Avalanche gain distribution for electron injection

1. Premises and counting convention

I place the multiplication region on 0 ≤ x ≤ W. Electrons drift toward x = W and holes toward x = 0. In a path element dx an electron ionises with probability α(x) dx and a hole with probability β(x) dx, where α and β are bounded and non-negative. I use these premises:

(a) The ionisation probabilities depend on position alone. They do not depend on the carrier's earlier path or on the other carriers.
(b) β(x) = k α(x), with one constant k in the range 0 ≤ k < 1.
(c) Each ionisation adds one electron and one hole at the place where it occurs, and the ionising carrier continues its drift.
(d) No carrier recombines or is trapped, and each carrier is followed until it leaves the region.
(e) The avalanche starts from n ≥ 1 electrons entering at x = 0, and no other carriers are supplied.
(f) The device is below breakdown, in the sense made definite in section 5.

I let m be the number of electrons leaving at x = W, the primaries included. By (c) and (d), m equals n plus the number of ionisations. I write M for the mean of m when n = 1. With n primaries the mean output is therefore nM.

The profile α(x) drops out if I measure position by

u(x) = ∫₀ˣ α(x′) dx′,  U = u(W) > 0.

In an element du an electron ionises with probability du and a hole with probability k du.

2. Integral equation for the generating function

I consider a pair created at u. Let N(u) be the number of electrons that leave because of this pair: its own electron and all electrons created by its descendants. For 0 < s < 1 I define

G(u) = mean of s^N(u),

where an infinite N contributes zero. A primary electron entering at u = 0 has the same progeny as a pair created at u = 0, because the hole of that pair has no path left inside the region. So G(0) is the generating function I need for one primary.

The electron of the pair travels from u to U. I cut this path into small cells du′. In one cell there is either no ionisation, with probability 1 − du′ and factor 1, or one ionisation, with probability du′. In the second case the new pair starts an independent avalanche at u′ and contributes the factor G(u′). The mean factor of the cell is

1 − du′ + du′ G(u′) = 1 + [G(u′) − 1] du′.

By (a) the cells are independent, so their factors multiply. In the limit of small cells the product becomes exp{∫ᵤᵁ [G(u′) − 1] du′}.

The hole travels from u to 0, and the same argument with k du′ in place of du′ gives exp{k ∫₀ᵘ [G(u′) − 1] du′}. The pair's own electron contributes the factor s. Together:

(1)  G(u) = s exp{ ∫ᵤᵁ [G(u′) − 1] du′ + k ∫₀ᵘ [G(u′) − 1] du′ }.

Since 0 ≤ G ≤ 1, the exponent is finite and not positive. Hence 0 < G(u) ≤ s < 1.

3. Reduction to a differential equation

The integrals in (1) are continuous in u, so G is continuous. The integrands are then continuous, so G is differentiable. I take the logarithm of (1) and differentiate. The first integral has u as its lower limit and gives −(G − 1). The second has u as its upper limit and gives +k(G − 1). Therefore

(2)  d ln G/du = (1 − k)(1 − G).

This separates as dG/[G(1 − G)] = (1 − k) du. The left side is the differential of ln[G/(1 − G)]. With g = G(0), integration from 0 to u gives

G(u)/[1 − G(u)] = [g/(1 − g)] e^((1−k)u),

and solving for G(u),

(3)  G(u) = g e^((1−k)u) / [1 − g + g e^((1−k)u)].

4. Closing the equation at the injection edge

The constant g is still unknown. I set u = 0 in (1), where the hole integral vanishes:

g = s exp{ −∫₀ᵁ [1 − G(u)] du }.

By (2), (1 − G) du = d ln G/(1 − k). The integral is therefore ln[G(U)/g]/(1 − k), and

g = s [g/G(U)]^(1/(1−k)).

To express the ratio through g, I put u = U in (3) and define

a = e^(−(1−k)U),  b = 1 − a.

Then g/G(U) = a(1 − g) + g = a + b g. The result is an algebraic equation for g:

(4)  g = s φ(g),  φ(z) = (a + b z)^(1/(1−k)).

5. Normalisation and mean gain

As s rises to 1, g(s) rises to the probability g₁ that N is finite. By continuity g₁ = φ(g₁). One solution is g₁ = 1, because a + b = 1. I need a condition that excludes a smaller one.

The exponent 1/(1 − k) is at least 1, so φ″(z) ≥ 0 for z ≥ 0, and the graph of φ lies on or above its tangent at z = 1:

φ(z) ≥ 1 − φ′(1)(1 − z).

If φ′(1) < 1, the right side exceeds z for every z < 1. No smaller solution then exists, and the avalanche ends with probability 1. Since φ′(1) = b/(1 − k), the condition φ′(1) < 1 means b < 1 − k, or a > k. In terms of U it reads

U < ln(1/k)/(1 − k) for k > 0,

and for k = 0 it holds for every finite U. This is the condition I meant in premise (f).

For the mean I differentiate (4) with respect to s:

g′ = φ(g) + s φ′(g) g′,  so  g′ = φ(g)/[1 − s φ′(g)].

The denominator stays positive because φ′(g) ≤ φ′(1) < 1. The mean of N is the limit of g′ for s → 1:

M = 1/[1 − b/(1 − k)].

Solving for b, and then using a = 1 − b, I get

(5)  b = (1 − k)(M − 1)/M,  a = [1 + k(M − 1)]/M.

The ionisation integral U has now been replaced by the mean gain M. In the other direction, M = (1 − k)/(a − k), which grows without bound as a falls to k.

6. Extracting the probabilities

For n primaries the avalanches are independent by (a), so the generating function of m is gⁿ. I need P(m), the coefficient of sᵐ in g(s)ⁿ.

Since a > 0, φ is analytic near z = 0 and φ(0) ≠ 0. The function s = z/φ(z) has slope 1/φ(0) at z = 0, so it can be inverted there, and the inverse is the analytic solution of (4) that vanishes at s = 0. The probability series g(s) also satisfies (4), and it vanishes at s = 0 because g ≤ s. The two therefore coincide.

I differentiate the power series of gⁿ and read off its coefficient of sᵐ⁻¹ with Cauchy's formula on a small circle around s = 0:

m P(m) = (1/2πi) ∮ n gⁿ⁻¹ (dg/ds) s⁻ᵐ ds.

Now I change the variable from s to g. With s = g/φ(g),

m P(m) = (1/2πi) ∮ n gⁿ⁻¹⁻ᵐ φ(g)ᵐ dg.

The integral picks out the coefficient of gᵐ⁻ⁿ in φ(g)ᵐ. So, for m ≥ n,

P(m) = (n/m) × coefficient of gᵐ⁻ⁿ in (a + b g)^(m/(1−k)).

This is the Lagrange inversion formula for the present φ. For m < n the coefficient is zero, as it must be when no electron is lost.

The binomial series for a real exponent q gives the coefficient of gʲ in (a + b g)^q as

Γ(q + 1)/[j! Γ(q − j + 1)] × a^(q−j) bʲ.

I insert q = m/(1 − k) and j = m − n. Then

q − j = m/(1 − k) − m + n = n + km/(1 − k).

This is positive, so the gamma functions have positive arguments and P(m) is not negative.

7. Result

With a and b from (5), the distribution for n injected electrons and m = n, n + 1, n + 2, … is

(6)  P(m) = n Γ(m/(1−k) + 1) / [ m (m−n)! Γ(1 + n + km/(1−k)) ]
       × { [1 + k(M−1)]/M }^(n + km/(1−k))
       × { (1−k)(M−1)/M }^(m−n).

It holds under premises (a) to (f). The profile α(x) enters through M alone.

8. Two direct checks from the ionisation picture

For n = 1 and m = 1 the primary electron must cross the region without ionising. That probability is e^(−U). Formula (6) gives a^(1/(1−k)), which is e^(−U) by the definition of a.

For n = 1 and m = 2 there is one ionisation, and the primary electron makes it at some u. The primary makes no other, with weight e^(−U) du. The new electron crosses from u to U without ionising, with probability e^(−(U−u)). The new hole crosses from u to 0 without ionising, with probability e^(−ku). Hence

P(2) = ∫₀ᵁ e^(−U) e^(−(U−u)) e^(−ku) du = e^(−2U) [e^((1−k)U) − 1]/(1 − k).

Formula (6) gives P(2) = a^(2/(1−k) − 1) b/(1 − k). With a^(2/(1−k)) = e^(−2U) and b/a = e^((1−k)U) − 1, this is the same expression. The check involves the hole's path, so it tests the place of k in the formula.

9. The case k = 0

With k = 0 the gamma functions become Γ(m + 1) = m! and Γ(1 + n) = n!. The prefactor is n m!/[m (m−n)! n!] = (m−1)!/[(n−1)! (m−n)!], and

P(m) = (m−1)!/[(n−1)! (m−n)!] × (1/M)ⁿ × [(M−1)/M]ᵐ⁻ⁿ.

This is the negative binomial distribution for the number of trials m needed to reach n successes, with success probability 1/M. For n = 1 it is the geometric distribution

P(m) = (1/M) [(M−1)/M]ᵐ⁻¹.

Summing the geometric tail gives the probability of at least r output electrons as [(M−1)/M]ʳ⁻¹.

10. Variance

I differentiate (4) twice:

g″ = 2φ′ g′ + s φ″ (g′)² + s φ′ g″.

At s = 1, g′ = M. From (5), φ′(1) = b/(1 − k) = (M − 1)/M. Also φ″(1) = k b²/(1 − k)² = k(M − 1)²/M². Since 1 − φ′(1) = 1/M,

g″(1) = M [2(M − 1) + k(M − 1)²].

The variance of N is g″(1) + M − M². Collecting terms,

(7)  Var N = M(M − 1)[1 + k(M − 1)].

For n independent primaries the variance is n times this. At fixed M > 1 it grows linearly with k.

11. Illustration: a silicon photodiode counting single photons in linear mode

I take a model diode with an assumed ionisation ratio k = 0.02 and an assumed mean gain M = 100. The light has an assumed wavelength of 800 nm, so the photon energy is hc/λ = 1.55 eV. The gap of silicon at 300 K is 1.12 eV (compiled value listed by Dahvyd Wing, 2021). The photon energy lies between one gap and two gaps. I take one primary pair per absorbed photon and let its electron enter the multiplication region at u = 0, so n = 1.

First I check that the diode is in linear mode. Equation (5) gives a = 0.0298 and b = 0.970. The ionisation integral is U = −ln a/(1 − k) = 3.58. The limit from section 5 is ln(1/k)/(1 − k) = 3.99. U is below the limit, so (6) applies.

The counter is assumed to be free of electronic noise and to register an event when m reaches an assumed threshold of 20 electrons. The probability of a count per injected electron is

η = 1 − Σ P(m), summed from m = 1 to m = 19.

With n = 1, formula (6) gives

η = 0.670.

For the same M and threshold but k = 0, the geometric tail gives 0.826. Hole ionisation thus lowers the count probability of this model diode, although the mean gain is unchanged.

The first term of the sum shows part of the reason. The probability that the primary leaves without any multiplication is P(1) = a^(1/(1−k)) = 0.0277, against 1/M = 0.0100 for k = 0.

The large outputs balance the mean. The probability of at least 400 electrons, an assumed upper mark, is 0.0509 with hole ionisation and 0.0181 without it. Correspondingly, (7) gives a standard deviation of 172 electrons, against 99.5 electrons for k = 0.

The probability P(m) of exactly m output electrons is plotted for one injected electron at the fixed mean gain M = 100, with k = 0.02 and with k = 0; formula (6) is drawn as a continuous curve through the integer values of m. With hole ionisation, small and large outputs are both more probable, and those in between are less probable. The vertical line marks the threshold of 20 electrons, below which the excess of small outputs is lost to the counter.

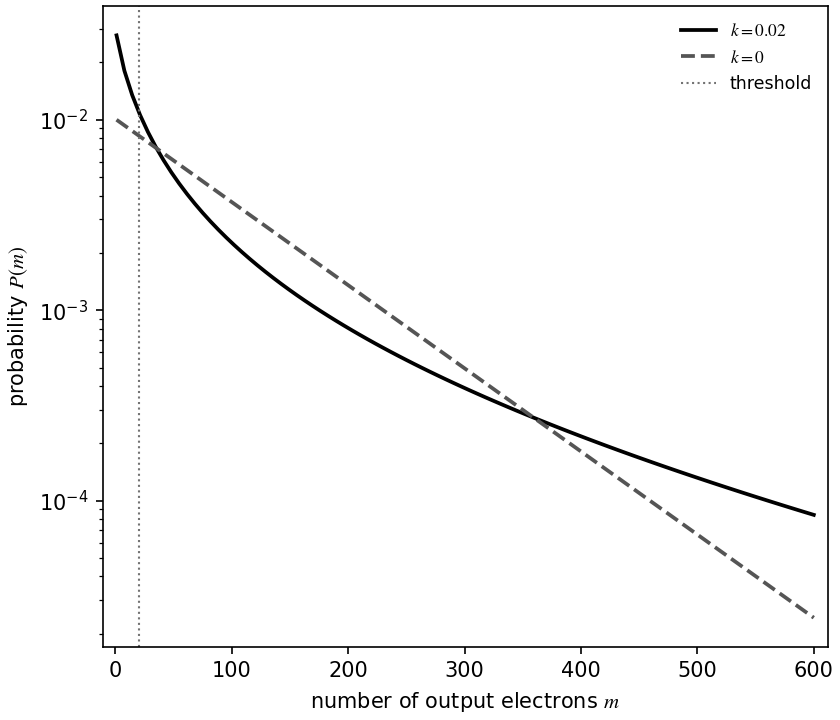

For this model diode, an injected electron is therefore counted with probability η = 0.670 at a threshold of 20 electrons and a mean gain of 100.